# Why do more collisions preserve a molecule's handedness, and where is the crossover?

I model the torsion of HSOH as two mirror-image wells, L and R, joined by tunnelling, and put the molecule in N₂. I would expect more gas to scramble the handedness faster. How can it slow racemisation instead? I would like the low- and high-pressure limits with their first corrections, the pressure at which the tunnelling line collapses, and some numbers.

## Answer

Tunnelling moves population by way of the left–right coherence, so collisions that destroy this coherence fast enough obstruct the transfer.

### Model

Let $X,Y,Z$ be the Pauli matrices, with $Z=+1$ for L and $-1$ for R. Take $H=\tfrac12\hbar wX$, where $w$ is the angular tunnelling frequency, and $\rho=\tfrac12(1+xX+yY+zZ)$. The chirality is the population difference $z=P_L-P_R$. For a pyramidal molecule, L and R denote the two inverted forms.

The results hold under three premises:

1. The gas is ideal, with density $n$, temperature $T$ and mean relative speed $v$, and $\hbar w\ll k_BT$.
2. Collisions have range $a$, duration $\tau=a/v$ and Poisson rate $\nu=\pi a^2nv$. They are sudden, $w\tau\ll1$, and isolated, $\nu\tau\ll1$.
3. A collision preserves L and R. It takes the state $\chi$ of everything else (relative motion, orientation) to $S_L\chi$ or $S_R\chi$, with unitary $S_L$ and $S_R$ that are mirror images. Each $\chi$ is drawn afresh from a mirror-symmetric ensemble.

A collision then multiplies $\rho_{LR}$ by $\langle S_R\chi|S_L\chi\rangle$. Reflecting $\chi$ conjugates this overlap, so its average $\eta(b)$ at impact parameter $b$ is real. The coherence decays at the rate

$$g=nv\sigma_d,\qquad \sigma_d=\int_0^a 2\pi b\,(1-\eta)\,db,\qquad 1-\eta=\tfrac12\,\overline{\|(S_L-S_R)\chi\|^2},$$

where we take $\sigma_d$ to be independent of speed. Collisions that treat L and R alike contribute nothing to this cross section.

The master equation $\dot\rho=-\tfrac{i}{2}w[X,\rho]+\tfrac12g(Z\rho Z-\rho)$ gives $\dot z=wy$ and $\dot y=-wz-gy$. Hence

$$\ddot z+g\dot z+w^2z=0.$$

### Dimensional analysis

The equation contains two rates, so $z$ depends on $wt$ and on the single ratio

$$u=g/w.$$

Starting in L means $z(0)=1$ and $\dot z(0)=0$, and therefore

$$z=\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-},\qquad \lambda_\pm=\frac g2\pm\sqrt{\frac{g^2}{4}-w^2}.$$

Call the long-time decay rate $\Gamma=\operatorname{Re}\lambda_-$.

### Small, critical and large $u$

**Weak decoherence.** For $u<2$ the chirality oscillates:

$$z=e^{-gt/2}\left(\cos\Omega t+\frac{g}{2\Omega}\sin\Omega t\right),\qquad \Omega=\sqrt{w^2-\frac{g^2}{4}}=w\left[1-\frac{u^2}{8}+O(u^4)\right].$$

Here $\Gamma=g/2$, so more gas does scramble the handedness faster. The damping is linear in density and the frequency shift is quadratic.

**Crossover.** At $u=2$ the roots meet and $z=(1+wt)e^{-wt}$. Just below this point, $\Omega\simeq w\sqrt{2-u}$; just above it, $\Gamma\simeq w(1-\sqrt{u-2})$. For $u\ge2$ the chirality stays positive. Since $\lambda_-=w^2/\lambda_+$ and $\lambda_+$ grows with $g$, the decay rate has its maximum, $\Gamma=w$, at $u=2$.

**Strong decoherence.** Expanding the square root for $u\gg1$ gives

$$\Gamma=\frac{w^2}{g}\left[1+u^{-2}+O(u^{-4})\right],\qquad \lambda_+=g\left[1-u^{-2}+O(u^{-4})\right].$$

The slow exponential has amplitude $1+u^{-2}+O(u^{-4})$. After the fast one has died, the coherence is held at $y\simeq-wz/g$, which gives $\dot z\simeq-(w^2/g)z$. This is the stabilisation. Because $P_{L,R}=(1\pm z)/2$, it corresponds to a rate constant $w^2/(2g)$ in each direction of L ⇌ R.

### Short and long times

For any $u$, the Taylor series begins

$$z=1-\tfrac12w^2t^2+\tfrac16gw^2t^3+\dots,$$

so collisions first act at third order. Solving the equation to first order in $w^2$ gives

$$1-z\simeq\frac{w^2}{g^2}\left(gt-1+e^{-gt}\right).$$

For $u\gg1$ there are thus three stages. The loss is quadratic for $t\ll1/g$, linear with slope $w^2/g$ for $1/g\ll t\ll g/w^2$, and saturates exponentially on the scale $g/w^2$.

### Where the line collapses

By the quantum regression theorem for this Markovian equation, $z(t)$ is also the autocorrelation function of $Z$ in the stationary state $\rho=\tfrac12$. Its Laplace transform is $(s+g)/(s^2+gs+w^2)$. The real part at $s=i\omega$ is the fluctuation spectrum,

$$C(\omega)=\int_0^\infty z\cos\omega t\,dt=\frac{gw^2}{(w^2-\omega^2)^2+g^2\omega^2}.$$

In particular, the area under $z(t)$ is $C(0)=g/w^2$ for every $g>0$.

Minimising the denominator puts the peak at

$$\omega_p=\sqrt{w^2-g^2/2}=w\left[1-\frac{u^2}{4}+O(u^4)\right].$$

The peak reaches zero frequency at $u=\sqrt2$, while $z(t)$ still oscillates. The denominator factorises as $(\omega^2+\lambda_-^2)(\omega^2+\lambda_+^2)$, so for $u\gg1$ and $\omega\ll g$ the spectrum is a Lorentzian centred on zero with half-width $\Gamma$.

For a weak field coupled to $Z$, with $\hbar\omega\ll k_BT$ and $\omega\tau\ll1$, the fluctuation–dissipation theorem makes the absorbed power proportional to

$$\omega^2C(\omega)=\frac{gw^2}{g^2+(w^2-\omega^2)^2/\omega^2}.$$

This peaks at $\omega=w$ for every $u$. Its half-height points are $\sqrt{w^2+g^2/4}\pm g/2$, so its full width is $g$. For $u\gg1$ it becomes a plateau extending from $w^2/g$ to $g$. The collapse point therefore depends on the observable: $u=\sqrt2$ for the fluctuation peak and $u=2$ for the free oscillation, while the absorption maximum stays in place.

### Scaling with the gas parameters

With pressure $p=nk_BT$, reduced mass $\mu$ and the Maxwell mean $v=\sqrt{8k_BT/\pi\mu}$,

$$u=\frac{2p}{p_c},\qquad p_c=\frac{w}{\sigma_d}\sqrt{\frac{\pi\mu k_BT}{2}}.$$

The two branches are

$$\Gamma=w\frac{p}{p_c}\propto\frac{p\,\sigma_d}{\sqrt{\mu T}}\quad(p\le p_c),\qquad \Gamma\simeq\frac{w\,p_c}{2p}\propto\frac{w^2\sqrt{\mu T}}{p\,\sigma_d}\quad(p\gg p_c).$$

Every gas exponent changes sign across the crossover, and the dependence on the splitting goes from $w^0$ to $w^2$. Heating lowers $u$ as $T^{-1/2}$ at fixed pressure and raises it as $T^{1/2}$ at fixed density.

Premise 2 limits how large $u$ can be, because

$$u=\nu\tau\,u_*,\qquad u_*=\frac{\sigma_dv}{\pi a^3w}.$$

The stabilised regime of this model is the window $1\ll u\ll u_*$.

### Numbers

Take a model torsional doublet with the mass of HSOH, 50 amu, in N₂ (28 amu) at 300 K. Assume $w/2\pi$ = 50 MHz, $\sigma_d$ = 0.2 nm² and $a$ = 0.5 nm. The results belong to this model and are not measured properties of HSOH.

Then $v$ = 595 m/s and $p_c$ = 21.9 kPa. The fluctuation peak reaches zero frequency at $p_c/\sqrt2$ = 15.5 kPa.

| $p$ (kPa) | $u$ | $\Omega/2\pi$ (MHz) | $1/\Gamma$ (ns) | $g/w^2$ (ns) |
|---|---|---|---|---|
| 1 | 0.0914 | 49.95 | 69.6 | 0.291 |
| 10 | 0.914 | 44.47 | 6.96 | 2.91 |
| 21.9 | 2 | 0 | 3.18 | 6.37 |
| 100 | 9.14 | no oscillation | 28.8 | 29.1 |
| 500 | 45.7 | no oscillation | 145 | 146 |

In the first two rows, $1/\Gamma$ is the decay time of the envelope of an alternating handedness. In the last two it is the lifetime of the initial handedness, to be compared with the first zero of $z$ without gas, at $\pi/2w$ = 5 ns. At 100 kPa, $\Gamma$ exceeds $w^2/g$ by 1.23%, and the leading correction $u^{-2}$ gives 1.20%.

The plot below shows the decay rate $\Gamma$ against pressure for this torsional model, with $w/2\pi$ = 50 MHz, $\sigma_d$ = 0.2 nm² and $T$ = 300 K held fixed, together with the weak- and strong-decoherence forms $g/2$ and $w^2/g$. The rate follows $g/2$ exactly up to $p_c$ = 21.9 kPa, where it peaks in a cusp at $\Gamma=w$ = 0.314 ns⁻¹. Beyond this pressure more gas slows the loss of handedness, and $\Gamma$ approaches $w^2/g\propto1/p$ from above.

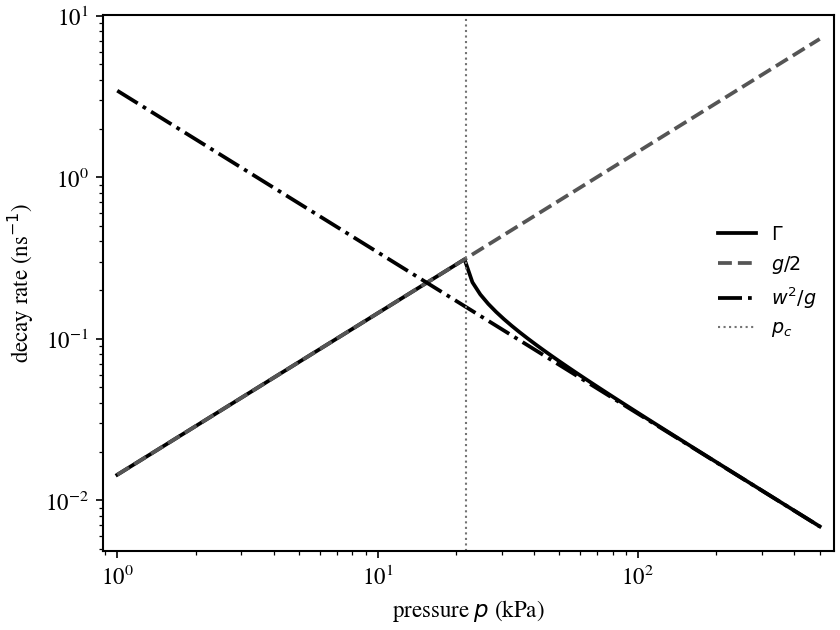

The small parameters of the premises are $\hbar w/k_BT$ = 8.0 × 10⁻⁶, $w\tau$ = 2.6 × 10⁻⁴ and, at the highest pressure, $\nu\tau$ = 0.047. The window extends towards $u_*$ = 960.

For a pyramidal model with the mass of the process gas NH₃, 17 amu, assume $w/2\pi$ = 20 GHz and keep the same gas, temperature, $\sigma_d$ and $a$. Now $w\tau$ = 0.081, and at 100 kPa the ratio is $u$ = 0.030, so the doublet still oscillates. Here $u_*$ = 3.1, and reaching $u=2$ would require $\nu\tau$ = 0.64. With this larger splitting, the model has no window of strong stabilisation by isolated collisions.